BREAKDOWN OF AN ABRUPT JUNCTION WITH A CHYNOWETH IONISATION LAW
A self-study guide

The aim is to find the peak field at which a uniformly doped drift layer breaks down when impact ionisation follows the Chynoweth law

  a(E) = a₀ exp(−b/E).

Here a is the number of electron–hole pairs created per carrier and per unit path length, E is the magnitude of the electric field, and a₀ and b are positive constants. At each "Predict" line, cover what follows and write down your own answer before reading on.

1. PREMISES

P1. The junction is plane, abrupt and one-sided. A p⁺ region fills x < 0, and an n-type drift layer with uniform ionised donor density N fills x > 0. The acceptor density is taken to the limit of infinity, so the depleted part of the p⁺ side has zero width.

P2. The depletion approximation holds: the charge density is qN for 0 < x < W and zero beyond W. The drift layer is thicker than W. The symbol q is the elementary charge, and ε is the permittivity of the semiconductor.

P3. The ionisation coefficient at x depends on the local field E(x) alone.

P4. Holes and electrons have the same coefficient a(E). In the illustration, a law standing for holes is therefore assigned to both carriers.

P5. The state is steady, and impact ionisation is the sole source or sink of carriers inside the depletion layer. The mobile carriers do not alter the field.

P6. Breakdown means that the multiplication of an injected current diverges.

2. FROM CURRENTS TO THE IONISATION INTEGRAL

The field points from the positive donors to the negative acceptors, that is, towards −x. Holes drift towards the junction at x = 0, and electrons drift towards x = W. Let Jp and Jn be the magnitudes of the two current densities. Both currents flow in the −x direction, so the total J = Jp + Jn is the same at every x in the steady state.

Predict: at which end of the layer is the hole current largest?

It is largest at x = 0, because holes collect newly created partners on their way there. Each carrier creates a pairs per unit path, so the generation rate per volume is a(Jp + Jn)/q = aJ/q. The hole balance is therefore

  −dJp/dx = aJ.

Inject a hole current J₀ at x = W, and no electrons at x = 0. Then Jp(W) = J₀, and Jn(0) = 0 gives Jp(0) = J. Integrating the balance from 0 to W, with J constant, gives

  J − J₀ = J I,  where I = ∫ a(E(x)) dx from 0 to W.

The multiplication is

  M = J/J₀ = 1/(1 − I).

It diverges as I rises to 1, so breakdown is the condition

  I = 1.

Predict: would I = 1 still mark breakdown if holes ionised but electrons did not?

No. The balance would then read −dJp/dx = aJp, with the solution Jp(0) = J₀ exp(I). This multiplication is finite for every finite I. The divergence needs feedback from both carriers, which is why P4 belongs among the premises.

3. TRADING POSITION FOR FIELD

Gauss's law with the charge density qN gives a field magnitude that falls linearly from its peak value Em at the junction:

  E(x) = Em − qNx/ε.

It vanishes at the depletion edge, so

  W = εEm/(qN)  and  E(x) = Em(1 − x/W).

The area under this triangle is the total potential drop across the layer, built-in part included:

  V = EmW/2 = εEm²/(2qN).

Predict: the ionisation integral runs over x, but a depends on E. Which change of variable removes x?

Use the field itself. From dE = −(qN/ε) dx it follows that dx = −(ε/qN) dE. The limits x = 0 and x = W become E = Em and E = 0, and the minus sign reverses their order:

  I = (ε/qN) ∫ a₀ exp(−b/E) dE from 0 to Em.

The integrand tends to zero as E → 0, so the lower limit causes no difficulty.

4. THE CLOSED FORM

The variable sits in the denominator of the exponent. Set t = Em/E, so that E = Em/t and dE = −Em dt/t². The limit E = Em becomes t = 1, and E → 0 becomes t → ∞. Hence

  I = (εa₀Em/(qN)) ∫ exp(−zt)/t² dt from 1 to ∞,  z = b/Em.

The remaining integral is the definition of the exponential integral of order two, E₂(z). The breakdown condition is

  (εa₀Em/(qN)) E₂(b/Em) = 1.    (A)

Since εEm/(qN) = W, the same statement reads a₀W E₂(z) = 1.

Predict: how many peak fields satisfy (A) at a given doping?

Substitute Em = b/z and collect the constants:

  E₂(z)/z = ν,  ν = qN/(εa₀b).    (B)

The integrand exp(−zt)/t² decreases with z at each t, so E₂ decreases with z, and E₂(z)/z does too. As z → 0, E₂ → 1 and the left side grows without bound. As z → ∞ it tends to zero. It therefore takes each positive value once, and (B) has exactly one solution. One pure number ν fixes z, and then Em = b/z.

5. THE LIMIT b ≫ Em

For large z the factor exp(−zt) confines the integral to t close to 1. Magnify this neighbourhood with t = 1 + s/z, dt = ds/z:

  E₂(z) = (exp(−z)/z) ∫ exp(−s) (1 + s/z)⁻² ds from 0 to ∞.

Predict: what does the integral tend to when z grows?

For u ≥ 0 the function (1 + u)⁻² is convex. It therefore lies above its tangent at u = 0, and it does not exceed 1:

  1 − 2u ≤ (1 + u)⁻² ≤ 1.

Put u = s/z and integrate with the weight exp(−s). Both ∫ exp(−s) ds and ∫ s exp(−s) ds from 0 to ∞ equal 1, so

  (exp(−z)/z)(1 − 2/z) ≤ E₂(z) ≤ exp(−z)/z.

The two bounds have the ratio 1 − 2/z, which tends to 1. Thus E₂(z) → exp(−z)/z in the sense of a ratio. Inserting this with z = b/Em turns (A) into

  (εa₀Em²/(qNb)) exp(−b/Em) = 1  for b ≫ Em.    (C)

Condition (C) can be solved for the field. In terms of z it is exp(−z)/z² = ν. Take the reciprocal square root:

  z exp(z/2) = 1/√ν,  or  (z/2) exp(z/2) = 1/(2√ν).

The principal Lambert function L is defined for positive y by L(y) exp(L(y)) = y. Therefore z = 2L(1/(2√ν)), and

  Em ≈ b / [2L(1/(2√ν))].    (D)

Predict: does (D) lie above or below the root of (A)?

It lies below. The limiting form replaces E₂ by its upper bound, so it overstates I at every field. Both versions of I increase with Em, and the overstated one reaches 1 first.

6. THE LOCAL POWER-LAW EXPONENT

A power law a ∝ Eⁿ has n = d ln a/d ln E. Apply this definition to ln a = ln a₀ − b/E:

  n(E) = E d(ln a)/dE = E · b/E² = b/E.

At the peak field the exponent equals z. The number z that solves (B) is thus also the steepness of the ionisation law at the junction.

Predict: replace a(E) by the power law that touches it at Em. Is the ionisation integral then too large or too small?

Write am = a₀ exp(−z) for the coefficient at the peak. The tangent power law is am(E/Em)ᶻ. With t = Em/E ≥ 1, the Chynoweth law is am exp(−z(t − 1)), and the power law is am exp(−z ln t). Because ln t ≤ t − 1, the power law is nowhere smaller, and its integral is too large. That integral is elementary:

  amW ∫ yᶻ dy from 0 to 1 = amW/(z + 1).

Comparison with I = a₀W E₂(z) yields a second upper bound,

  E₂(z) < exp(−z)/(z + 1).    (E)

It is tighter than exp(−z)/z and has the same limit for large z.

7. WHERE THE IONISATION TAKES PLACE

Predict: the field fills the whole width W. Does the ionisation fill it too?

Insert E = Em(1 − x/W) into the exponent:

  b/E = z/(1 − x/W) = z + z(x/W)/(1 − x/W).

Measure depth in units of

  δ = W/z = W Em/b,

so that x = sδ. Then

  a = am exp[−s/(1 − s/z)].

At fixed s and growing z this tends to am exp(−s) = am exp(−x/δ). The coefficient decays away from the junction over the length δ, a fraction Em/b of the depletion width.

A second measure of thickness avoids the limit. Ask how thick a layer with the constant coefficient am must be to give the same integral I. The answer is

  I/am = W exp(z) E₂(z).

By the bounds of sections 5 and 6 it lies between δ(1 − 2/z) and W/(z + 1). Both ends approach δ for large z, so the two measures agree in the limit b ≫ Em.

The share of I that arises between x = 0 and x = δ also has a closed form. Let z > 1 and y = 1 − 1/z, so that the field at x = δ is yEm. The part of the integral with fields below yEm follows from section 4 with Em replaced by yEm, and it equals a₀W y E₂(z/y). Hence

  share within δ = 1 − y E₂(z/y)/E₂(z).    (F)

8. HOW THE CRITICAL FIELD FOLLOWS THE DOPING

Predict: if N is raised by a small percentage, by what percentage does Em rise?

Take the logarithm of (B) and differentiate with respect to ln z. Differentiating under the integral gives dE₂/dz = −E₁(z), where E₁(z) = ∫ exp(−zt)/t dt from 1 to ∞. So

  d ln ν/d ln z = −zE₁/E₂ − 1 = −(zE₁ + E₂)/E₂.

Integration by parts of the definition of E₂ gives E₂ = exp(−z) − zE₁, so the bracket equals exp(−z). With a₀, b and ε fixed, ν is proportional to N and Em is proportional to 1/z. Therefore

  σ = d ln Em/d ln N = exp(z) E₂(z).    (G)

This is the equivalent thickness of section 7 divided by W. A thin ionising layer and a weak dependence of the critical field on doping are the same fact. From (E), σ < 1/(z + 1).

The potential drop is V = εEm²/(2qN), so

  d ln V/d ln N = 2σ − 1.

For z > 1 the bound gives σ < 1/2, and the breakdown voltage falls as the doping rises.

9. NUMERICAL ILLUSTRATION: A MODEL DRIFT LAYER FOR HOLES IN 4H-SiC

The model has an assumed relative permittivity of 10, an assumed prefactor a₀ = 10⁷ cm⁻¹ and an assumed characteristic field b = 1.5 × 10⁷ V/cm. The law stands for holes and, by P4, is applied to both carriers. The resulting fields, widths and voltages are those of the model. The donor densities are 10¹⁵, 10¹⁶ and 10¹⁷ cm⁻³.

Work through the middle density first. Equation (B) has the right side

  ν = 1.21 × 10⁻⁵,

and its root is z = 7.16. The peak field at breakdown is

  Em = b/z = 2.09 × 10⁶ V/cm.

The depletion width is W = 11.6 µm, and the total potential drop is V = 1210 V.

Predict: how thick is the ionising layer here?

Dividing W by z gives δ = 1.62 µm. By (F), a share of 76.2 percent of the ionisation integral arises within this depth. The equivalent thickness I/am is 1.29 µm.

The same steps at all three densities give:

N = 10¹⁵ cm⁻³
  z = 9.04, Em = 1.66 × 10⁶ V/cm, W = 91.7 µm, δ = 10.1 µm, V = 7610 V

N = 10¹⁶ cm⁻³
  z = 7.16, Em = 2.09 × 10⁶ V/cm, W = 11.6 µm, δ = 1.62 µm, V = 1210 V

N = 10¹⁷ cm⁻³
  z = 5.37, Em = 2.79 × 10⁶ V/cm, W = 1.54 µm, δ = 0.287 µm, V = 215 V

Between the lowest and the highest density, N grows by a factor of 100 and Em by a factor of 1.68. At the middle density (G) gives σ = 0.111, so that V varies locally as N to the power −0.777.

The closed solution (D) of the limiting condition gives Em = 2.04 × 10⁶ V/cm at the middle density. This is 2.4 percent below the root of (A), on the side predicted in section 5. At the lowest and highest densities the shortfall is 1.7 and 3.7 percent. It is larger at the higher density, where z is smaller.

The donor density N runs from 10¹⁵ to 10¹⁷ cm⁻³ in the plot of the peak field at breakdown, with the relative permittivity fixed at 10, a₀ at 10⁷ cm⁻¹ and b at 1.5 × 10⁷ V/cm. Both the root of (A) and the closed solution (D) rise slowly with the doping. The closed solution stays below the root, and the gap widens towards high density.

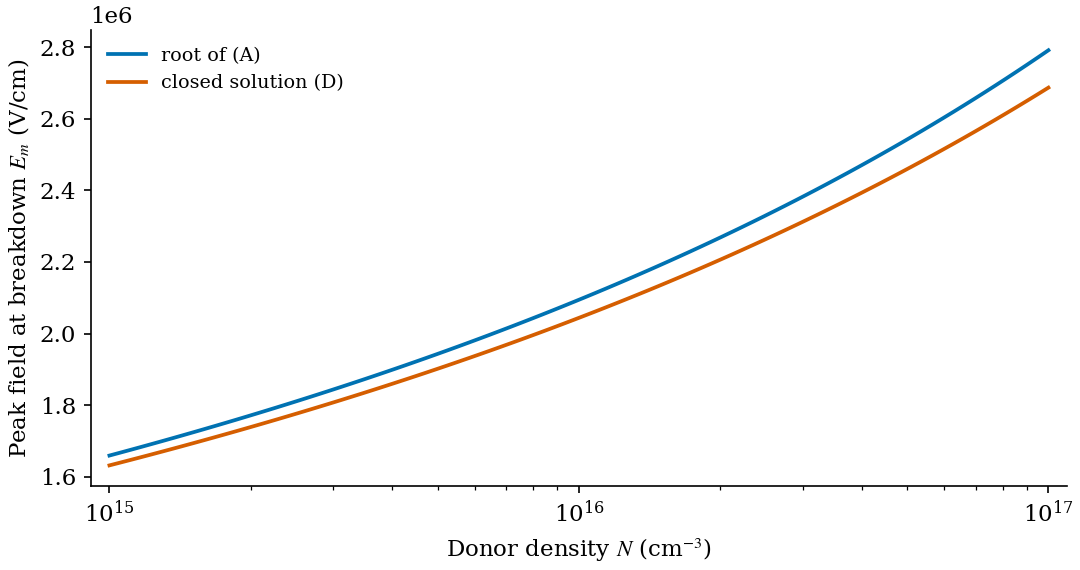

The band gap of 4H-SiC allows one check of the local premise P3. Its compiled value is 3.26 eV (Deguchi, 2016). By energy conservation, a hole starting at rest at the band edge must gain at least the gap energy Eg before it can create a pair. In a field no larger than Em it must travel at least Eg/(qEm) along the field.

Predict: is this distance short compared with δ?

At the middle density it is 15.6 nm, and at each of the three densities it is less than a tenth of δ. This lower bound on the path is therefore compatible with a coefficient that follows the local field across the ionising layer.